# Static functional integral and the local-moment criterion

## Statement

**Conventions.** For one orbital, $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. A field $h$ enters as $-hm$. The susceptibility $\chi_0(q)$ of the electrons without interaction is counted per spin and per site, so that $m_q=2\chi_0(q)h_q$. Frequencies are given as energies, and $U>0$.

**Static field.** The on-site repulsion splits as
$$U n_\uparrow n_\downarrow=\frac U4 n^2-\frac U4 m^2 .$$
With the charge part held at its mean-field value, a static real field $\xi$ replaces the $m^2$ term. Its averages are
$$\langle\xi\rangle=\langle m\rangle,\qquad \langle\xi^2\rangle=\langle \bar m^2\rangle+\frac{2k_BT}{U},$$
where $\bar m$ is the imaginary-time average of $m$; $\bar m^2=m^2$ if $m$ commutes with the Hamiltonian.

**Criterion.** With the fields on all other sites set to zero, the single-site energy has the curvature
$$E''(0)=\frac U2\,(1-U\chi_{\rm loc}),\qquad \chi_{\rm loc}=\frac1N\sum_q\chi_0(q).$$
Local moments, meaning minima of $E$ at $\xi\neq0$ with $\xi=0$ unstable, form for $U\chi_{\rm loc}>1$. The Stoner condition is $U\chi_0(0)>1$. A site with a single well can therefore belong to a Stoner-unstable metal if $\chi_{\rm loc}<1/U<\chi_0(0)$.

**Entropy in a single well.** Consider a model site with several equivalent orbitals, total spin vector $\mathbf m$ and interaction $-\frac U4\,\mathbf m\cdot\mathbf m$. Let its local response be $\chi_{\rm loc}/(1+|\omega_n|/W)$, with $\chi_{\rm loc}$ and $W$ independent of temperature. To Gaussian order, at fixed chemical potential, the interaction adds the entropy
$$S=3k_B\,[s(y)-s(Y)],\qquad s(y)=\ln\Gamma(1+y)-\tfrac12\ln y-y\,\psi(1+y)+y,$$
with $Y=W/(2\pi k_BT)$, $y=(1-U\chi_{\rm loc})Y$ and $\psi$ the digamma function.

## Proof of the static results

Completing the square gives
$$e^{Um^2/4k_BT}=\sqrt{\frac{U}{4\pi k_BT}}\int d\xi\;e^{-U\xi^2/4k_BT+U\xi m/2k_BT}.$$
The field acting on $m$ is thus $h=U\xi/2$. Let $z(h)$ be the electron partition function in this field. The weight of $\xi$ is $e^{-U\xi^2/4k_BT}z(U\xi/2)$. One integration by parts gives $\langle\xi\rangle=k_BT\langle z'/z\rangle=\langle m\rangle$. Two give $\langle\xi^2\rangle=2k_BT/U+(k_BT)^2\langle z''/z\rangle$, whose last term is $\langle\bar m^2\rangle$.

The energy is $E(\xi)=U\xi^2/4-k_BT\ln z(U\xi/2)$. A field on one site contains every $q$ with equal amplitude, so $m=2\chi_{\rm loc}h$ on that site. Hence
$$E''(0)=\frac U2-\left(\frac U2\right)^2 2\chi_{\rm loc}=\frac U2(1-U\chi_{\rm loc}).$$
Since $m$ is bounded, $U\xi^2/4$ dominates at large $|\xi|$. Negative curvature at zero therefore forces minima at $\xi\ne0$. A uniform field contains $q=0$ alone, which puts $\chi_0(0)$ in place of $\chi_{\rm loc}$.

Two sites with hopping $-t$ and two electrons at zero temperature show the difference: $\chi_0(0)=0$ and $\chi_0(\pi)=1/(2t)$, so $\chi_{\rm loc}=1/(4t)$. The local criterion is met for $U>4t$, the Stoner condition for no $U$.

## Wrong attempt: an Ising field for nickel

**This attempt is wrong.** It seeks the entropy $S$ for a vector model of fcc Ni at the compiled Curie temperature, 627.5 K (Pajda 2001). The model has a single well with an assumed $U\chi_{\rm loc}=0.8$ and an assumed relaxation energy $W=1$ eV.

The attempt keeps $-\frac U4m_z^2$ and a static $\xi$. In the single well it expands $E(\xi)-E(0)\approx\frac12E''(0)\xi^2$ and writes
$$\frac{Z}{Z_0}=\sqrt{\frac{U}{4\pi k_BT}}\int d\xi\;e^{-E''(0)\xi^2/2k_BT}=(1-U\chi_{\rm loc})^{-1/2}.$$
From $F=-k_BT\ln(Z/Z_0)$ it concludes
$$S_{\rm wrong}=-\frac{k_B}{2}\ln(1-U\chi_{\rm loc})=0.805\,k_B\ \text{per site}.$$

## Symptom

$S_{\rm wrong}$ does not depend on temperature, so it survives as $T\to0$. If the ground state is nondegenerate both with and without the interaction, both entropies vanish there, and so must their difference.

A second sign is the choice of axis. Starting from $m_x^2$ gives the same number for fluctuations along $x$, which the first calculation left out.

## Faulty line

The fault is the line for $Z/Z_0$, which makes two replacements:

1. $\mathbf m\cdot\mathbf m\to m_z^2$ removes two of three equivalent axes and with them the rotational invariance.
2. $\xi(\tau)\to\xi$ removes all nonzero Matsubara frequencies and leaves a classical variable with classical entropy.

The vector interaction is a premise about the multi-orbital site. For one orbital $\mathbf m\cdot\mathbf m=3m_z^2$, so there it would not be a rewriting of $Un_\uparrow n_\downarrow$ with the same $U$.

## Mended derivation

Introduce a time-dependent vector field $\boldsymbol\xi(\tau)$ with components $\xi_{a,n}$ at $\omega_n=2\pi nk_BT$. Isotropy removes cross terms between axes at second order. The quadratic action is
$$\frac{1}{k_BT}\sum_{a,n}\frac U4\,[1-U\chi_{\rm loc}(i\omega_n)]\,|\xi_{a,n}|^2 .$$
Gaussian integration, normalised to the electrons without interaction, gives
$$F=\frac{3k_BT}{2}\sum_n\ln[1-U\chi_{\rm loc}(i\omega_n)].$$

With $w=W(1-U\chi_{\rm loc})$, the response of the model yields
$$1-U\chi_{\rm loc}(i\omega_n)=\frac{|\omega_n|+w}{|\omega_n|+W}.$$
Cut the sum at a fixed energy $\Lambda=2\pi k_BT\,M$. For large $M$,
$$\sum_{n=1}^{M}\ln\frac{n+y}{n+Y}\to(y-Y)\ln M+\ln\frac{\Gamma(1+Y)}{\Gamma(1+y)} .$$
The term $n=0$ occurs once and each $n\ge1$ twice, so
$$\frac F3=k_BT\left[\frac12\ln\frac yY+\ln\frac{\Gamma(1+Y)}{\Gamma(1+y)}\right]+\frac{w-W}{2\pi}\ln\frac{\Lambda}{2\pi k_BT}.$$
Differentiating with $\Lambda$, $w$ and $W$ fixed, $S=-\partial F/\partial T$ is the stated formula, and $\Lambda$ drops out.

Both limits follow from $s(y)$:

- For $T\to0$, Stirling's series gives $S\to\pi k_B^2T\,(1/w-1/W)$, which vanishes with $T$.
- For $T\to\infty$, $S\to-\frac32k_B\ln(1-U\chi_{\rm loc})$, three times the wrong answer.

## Size of the error

At 627.5 K the model has $y=0.589$ and $Y=2.94$.

| Treatment | Entropy per site / $k_B$ |
|---|---|
| Static, one axis (wrong) | 0.805 |
| Static, three axes | 2.41 |
| Time-dependent, one axis | 0.196 |
| Time-dependent, three axes (mended) | 0.588 |

The wrong answer is too large by 36.8 percent. Dropping two axes divides the entropy by 3, while the static field multiplies it by 4.10; the second error outweighs the first.

In this model the two errors cancel at 955 K. Agreement at that temperature would not validate the Ising field, whose entropy still lacks the temperature dependence.

How does the mended entropy change with temperature, where both static results stay constant? The plot shows the entropy per site against $T$ for fixed $U\chi_{\rm loc}=0.8$ and $W=1$ eV. The mended curve rises from near zero, crosses the wrong one-axis value at 955 K and stays below the static three-axis value throughout the range shown.

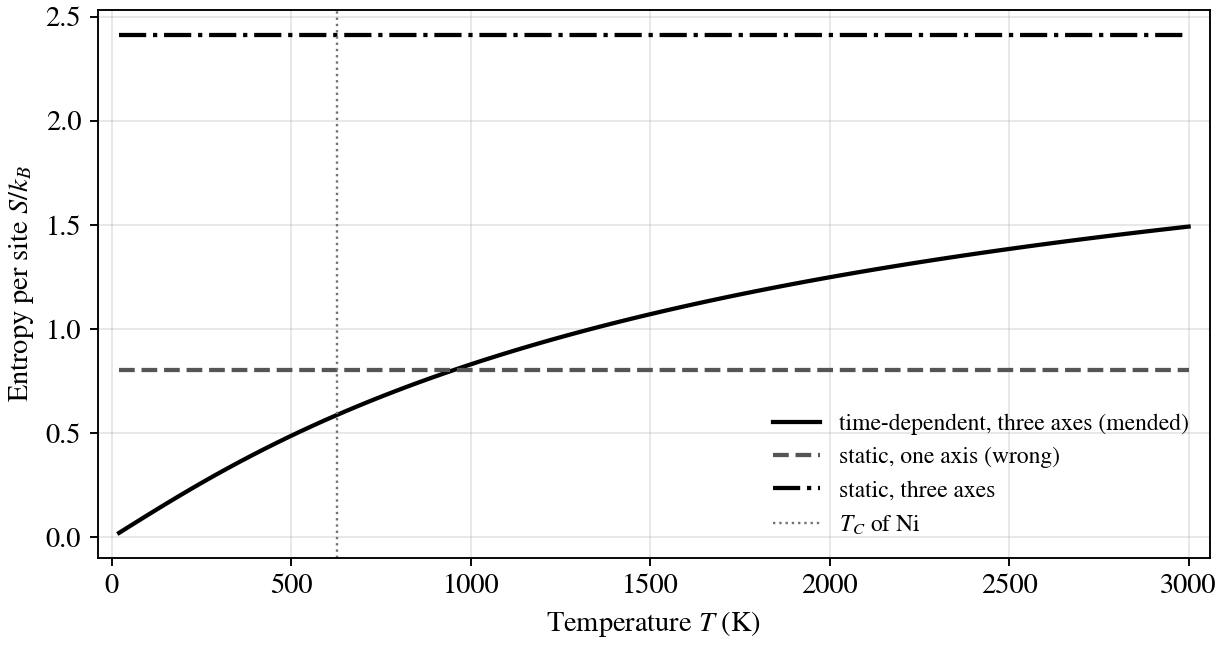

